\section{Inferring the atomic-to-molecular crossover in plasma oxidation}

\subsection*{Model and problem}

Silicon at 600 $^\circ$C is oxidised in an O$_2$ discharge that supplies atomic oxygen and leaves residual O$_2$. Let $X$ be the thickness of the SiO$_2$ film and $t$ the time. The two oxidants are taken to act in parallel, so that their rates add:
\begin{equation}
\frac{dX}{dt}=a(X)+m(X),\qquad a(X)=r_0e^{-X/L},\qquad m(X)=\frac{B}{2X+A}.
\label{eq:model}
\end{equation}
Here $a$ is the atomic and $m$ the molecular rate. The constants $r_0$, $L$, $A$ and $B$ are positive. They are effective constants for the thickness range of the data, and $r_0$ is the atomic rate extrapolated to $X=0$.

Two wafers carry oxides of thickness $X_1$ and $X_2$. Each is cut into two pieces. One piece is oxidised with the discharge on, which gives the total rate $p_i=a(X_i)+m(X_i)$. The other is oxidised with the discharge off, at the same temperature and at an O$_2$ pressure equal to the residual pressure in the discharge, which gives $m_i=m(X_i)$. The discharge is assumed to leave the function $m(X)$ unchanged. The thickness added in a run is taken to be so small that the rate belongs to the initial thickness.

The following readings were made for this exercise and rounded as data are.
\begin{center}
\begin{tabular}{cccc}
Wafer & $X_i$ (nm) & $p_i$, discharge on (pm/s) & $m_i$, discharge off (pm/s)\\ \hline
1 & 4 & 1.62 & 0.115\\
2 & 16 & 0.212 & 0.0775
\end{tabular}
\end{center}
Each rate has a relative standard error $\varepsilon=$ 1\%, rounding included, and each thickness has a standard error $\sigma_X=$ 0.1 nm. All these errors are independent. A third wafer, with $X_3=$ 20 nm, was run with the discharge on alone and gave $p_3=$ 0.131 pm/s, with the same relative error. This reading is kept back as a test.

Find $r_0$, $L$, $A$ and $B$, the thickness $X_*$ beyond which O$_2$ supplies the larger rate, and the standard errors of all five quantities.

\subsection*{The four parameters}

The atomic rates follow by subtraction, $a_i=p_i-m_i$. Equation~(\ref{eq:model}) makes $\ln a$ and $1/m$ linear in $X$:
\begin{equation}
\ln a=\ln r_0-\frac{X}{L},\qquad \frac1m=\frac{A}{B}+\frac{2X}{B}.
\label{eq:lines}
\end{equation}
Two points fix each line. With $\Delta=X_2-X_1$,
\begin{equation}
L=\frac{\Delta}{\ln(a_1/a_2)},\qquad r_0=a_1e^{X_1/L},
\label{eq:atomic}
\end{equation}
\begin{equation}
B=\frac{2\Delta\,m_1m_2}{m_1-m_2},\qquad A=\frac{B}{m_1}-2X_1=\frac{2\Delta\,m_2}{m_1-m_2}-2X_1 .
\label{eq:molecular}
\end{equation}
For $X_2>X_1$ the constants are positive if $a_1>a_2>0$, $m_1>m_2>0$ and $m_2X_2>m_1X_1$. The last condition is $A>0$ written in terms of the data. The readings satisfy all three.

The subtraction gives $a_1=$ 1.50 pm/s and $a_2=$ 0.135 pm/s. Equations~(\ref{eq:atomic}) and (\ref{eq:molecular}) then yield $L=$ 4.97 nm, $r_0=$ 3.37 pm/s, $A=$ 41.6 nm and $B=$ 5.70 nm\,pm/s.

\subsection*{The crossover thickness}

The logarithm of the ratio of the two rates is
\begin{equation}
g(X)=\ln\frac{a(X)}{m(X)}=\ln\frac{r_0}{B}-\frac{X}{L}+\ln(2X+A).
\label{eq:g}
\end{equation}
The inferred constants satisfy $r_0>B/A$, since $B/A=$ 0.137 pm/s. Hence $g(0)>0$, and atomic oxygen leads at zero thickness. The function $g$ is concave, because its second derivative is $-4/(2X+A)^2$, and it tends to $-\infty$ as $X$ grows. A concave function that starts above zero and ends below it has one zero at positive $X$, and its slope there is negative. This zero is $X_*$, and O$_2$ leads at every larger thickness.

To solve $g(X_*)=0$, write it as $(2X_*+A)e^{-X_*/L}=B/r_0$ and put $u=-(2X_*+A)/(2L)$. Then $2X_*+A=-2Lu$ and $-X_*/L=u+A/(2L)$, so that
\begin{equation}
ue^u=z,\qquad z=-\frac{B}{2r_0L}\,e^{-A/(2L)} .
\label{eq:u}
\end{equation}
The negative slope at the zero decides between the two real solutions. From
\begin{equation}
\kappa\equiv-g'(X_*)=\frac1L-\frac{2}{2X_*+A}>0
\label{eq:kappa}
\end{equation}
it follows that $2X_*+A>2L$, which means $u<-1$. The branch of the Lambert function with values below $-1$ is $W_{-1}$. Therefore
\begin{equation}
X_*=-\frac A2-L\,W_{-1}\!\left[-\frac{B}{2r_0L}\,e^{-A/(2L)}\right].
\label{eq:xstar}
\end{equation}
For the data $z=$ -0.00259 and $W_{-1}(z)=$ −8.04, which gives $X_*=$ 19.15 nm.

The plot below shows the atomic rate, the molecular rate and their sum against thickness, with the constants inferred from the readings on wafers 1 and 2 at 600 $^\circ$C. On the logarithmic scale the atomic rate falls along a straight line, while the molecular rate decreases much more slowly, and the two cross at $X_*$, beyond the thicker of the two oxides. The total and molecular curves pass through the readings because these fix the four constants.

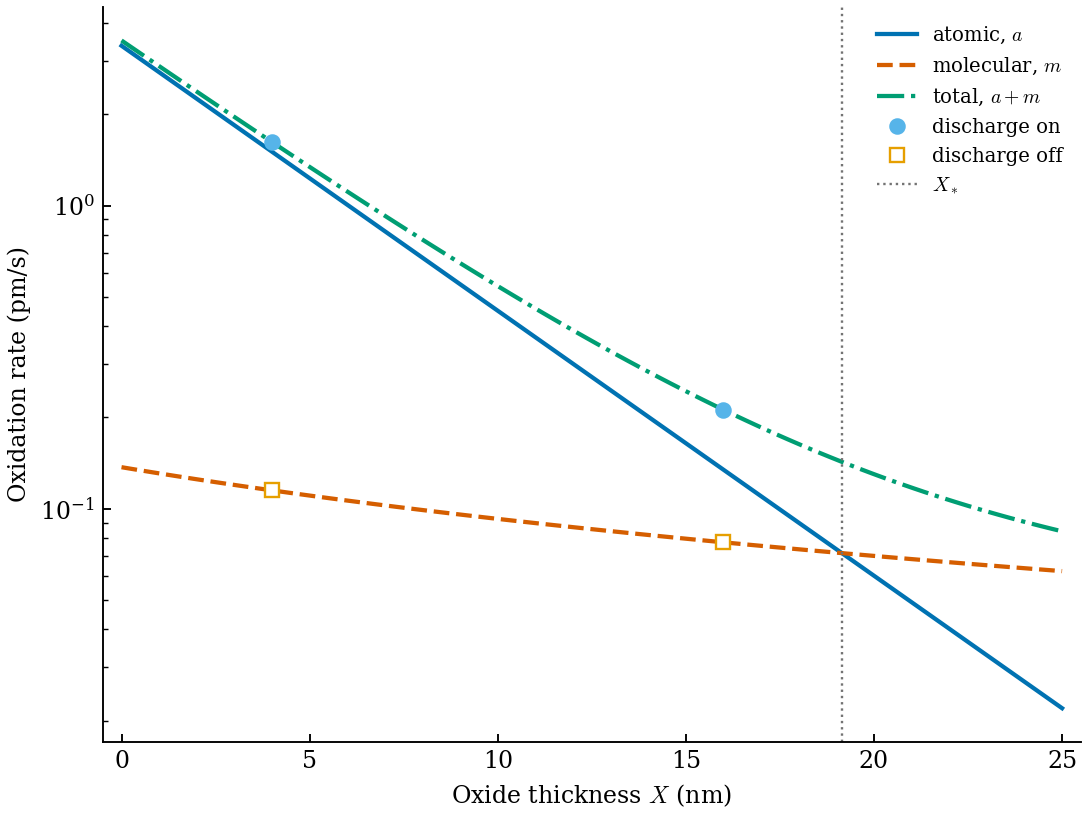

\subsection*{From errors in the data to an error in the crossover}

The same readings enter several parameters, so the errors of the parameters are correlated. The correlations are accounted for automatically if $X_*$ is expressed through the data. Define $s=(X_*-X_1)/\Delta$. The lines in Eq.~(\ref{eq:lines}) turn $g(X_*)=0$ into
\begin{equation}
(1-s)\ln a_1+s\ln a_2+\ln\!\left[\frac{1-s}{m_1}+\frac{s}{m_2}\right]=0,
\label{eq:data}
\end{equation}
where all rates are expressed in one unit. The thicknesses have dropped out: $s$ depends on the four rates alone. Here $s=$ 1.26, so the crossover is an extrapolation beyond the thicker of the two oxides.

Let $\epsilon_{p_i}=\delta p_i/p_i$ and $\epsilon_{m_i}=\delta m_i/m_i$ be small relative errors, and let $q_i=m_i/a_i$. Since $a_i=p_i-m_i$,
\begin{equation}
\delta\ln a_i=(1+q_i)\,\epsilon_{p_i}-q_i\,\epsilon_{m_i}.
\label{eq:da}
\end{equation}
The subtraction thus amplifies the error of $p_i$ by $1+q_i$. This factor is 1.08 for wafer 1 and 1.58 for wafer 2. The bracket in Eq.~(\ref{eq:data}) equals $1/m(X_*)$. With the weight $w=s\,m(X_*)/m_2$, for which $1-w=(1-s)\,m(X_*)/m_1$, its logarithm changes at fixed $s$ by $-(1-w)\epsilon_{m_1}-w\epsilon_{m_2}$.

The left side of Eq.~(\ref{eq:data}) falls by $\kappa\,\delta X_*$ when $X_*$ rises by $\delta X_*$ at fixed $X_1$ and $X_2$. It must remain zero, so
\begin{equation}
\delta X_*=\frac1\kappa\left(c_1\epsilon_{p_1}+c_2\epsilon_{p_2}+c_3\epsilon_{m_1}+c_4\epsilon_{m_2}\right),
\label{eq:dx}
\end{equation}
\begin{equation}
\begin{aligned}
c_1&=(1-s)(1+q_1), & c_2&=s(1+q_2),\\
c_3&=-(1-s)q_1-(1-w), & c_4&=-sq_2-w .
\end{aligned}
\label{eq:c}
\end{equation}
The four coefficients add up to zero. A relative calibration error common to all rates therefore leaves $X_*$ unchanged.

Errors in thickness act through $X_*=(1-s)X_1+sX_2$ at fixed $s$. A common offset of both thicknesses shifts $X_*$ by the same amount, while independent errors are weighted by $1-s$ and $s$. The variances add:
\begin{equation}
\sigma_*^2=\frac{\varepsilon^2}{\kappa^2}\sum_{j=1}^4c_j^2+\sigma_X^2\left[(1-s)^2+s^2\right].
\label{eq:var}
\end{equation}
The coefficients are $c_1=$ −0.282, $c_2=$ 1.99, $c_3=$ 0.183 and $c_4=$ −1.89, and $1/\kappa=$ 5.67 nm. The rates contribute a standard error of 0.16 nm and the thicknesses one of 0.13 nm. Together they give
\begin{equation}
X_*=(\text{19.15}\pm\text{0.20})\ \text{nm}.
\end{equation}
Of the variance due to the rates, 99\% comes from the two readings on wafer 2. Repeating these two runs therefore reduces that variance more than repeating the two on wafer 1.

\subsection*{Errors of the parameters}

Differentiation of Eqs.~(\ref{eq:atomic}) and (\ref{eq:molecular}) gives, for errors in the rates,
\begin{equation}
\begin{aligned}
\frac{\delta L}{L}&=-\frac L\Delta(\delta\ln a_1-\delta\ln a_2), &
\frac{\delta r_0}{r_0}&=\frac{X_2\,\delta\ln a_1-X_1\,\delta\ln a_2}{\Delta},\\
\frac{\delta B}{B}&=\frac{m_1\epsilon_{m_2}-m_2\epsilon_{m_1}}{m_1-m_2}, &
\delta A&=\frac{B\,(\epsilon_{m_2}-\epsilon_{m_1})}{m_1-m_2}.
\end{aligned}
\label{eq:prates}
\end{equation}
For errors in the thicknesses the same equations give
\begin{equation}
\begin{aligned}
\frac{\delta L}{L}&=\frac{\delta B}{B}=\frac{\delta X_2-\delta X_1}{\Delta}, &
\frac{\delta r_0}{r_0}&=\frac{X_2\,\delta X_1-X_1\,\delta X_2}{L\Delta},\\
\delta A&=\frac{2(m_2\,\delta X_2-m_1\,\delta X_1)}{m_1-m_2}.
\end{aligned}
\label{eq:pthick}
\end{equation}
The difference $m_1-m_2$ in the denominators makes $A$ and $B$ sensitive to small errors in the molecular rates. Inserting Eq.~(\ref{eq:da}) and adding the squares of the independent contributions gives the standard errors.
\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\ \hline
$r_0$ (pm/s) & 3.37 & 0.11\\
$L$ (nm) & 4.97 & 0.07\\
$A$ (nm) & 41.6 & 2.3\\
$B$ (nm\,pm/s) & 5.70 & 0.22
\end{tabular}
\end{center}

These errors must not be combined as if they were independent. Equation~(\ref{eq:g}) gives
\begin{equation}
\kappa\,\delta X_*=\frac{\delta r_0}{r_0}+\frac{X_*}{L}\frac{\delta L}{L}-\frac{\delta B}{B}+\frac{\delta A}{2X_*+A}.
\label{eq:naive}
\end{equation}
Adding the squares of the four terms without their covariances would give a standard error of 0.45 nm, which is larger than the 0.20 nm found from the data. The terms partly cancel: a reading that raises $r_0$ through the slope of $\ln a$ also lowers $L$, and one that raises $B$ through the slope of $1/m$ also raises $A$.

\subsection*{Test with the third wafer}

At $X_3$ the inferred constants predict $a=$ 0.0601 pm/s and $m=$ 0.0699 pm/s, hence a total of 0.1300 pm/s. To propagate the errors of the rates, let $s_3=(X_3-X_1)/\Delta$ and $w_3=s_3m(X_3)/m_2$. Then
\begin{equation}
\begin{aligned}
\delta p(X_3)={}&a(X_3)\left[(1-s_3)\,\delta\ln a_1+s_3\,\delta\ln a_2\right]\\
&+m(X_3)\left[(1-w_3)\,\epsilon_{m_1}+w_3\,\epsilon_{m_2}\right].
\end{aligned}
\label{eq:pred}
\end{equation}
Collecting the coefficient of each reading before squaring gives a standard error of 0.0013 pm/s for the prediction from the rate errors alone. The reading minus the prediction is 0.0010 pm/s, and the rate errors of both together give this difference a standard error of 0.0019 pm/s. The difference lies within this standard error, so the reading kept back is compatible with the model.

The third wafer also brackets the crossover. At $X_*$ the two rates are equal, so the total rate is twice the molecular rate. The ratio $p/m$ is 2.74 on wafer 2. On wafer 3 it is 1.87, with $m$ taken from the fitted line. The ratio passes through 2 between 16 nm and 20 nm, the interval that contains the inferred $X_*$.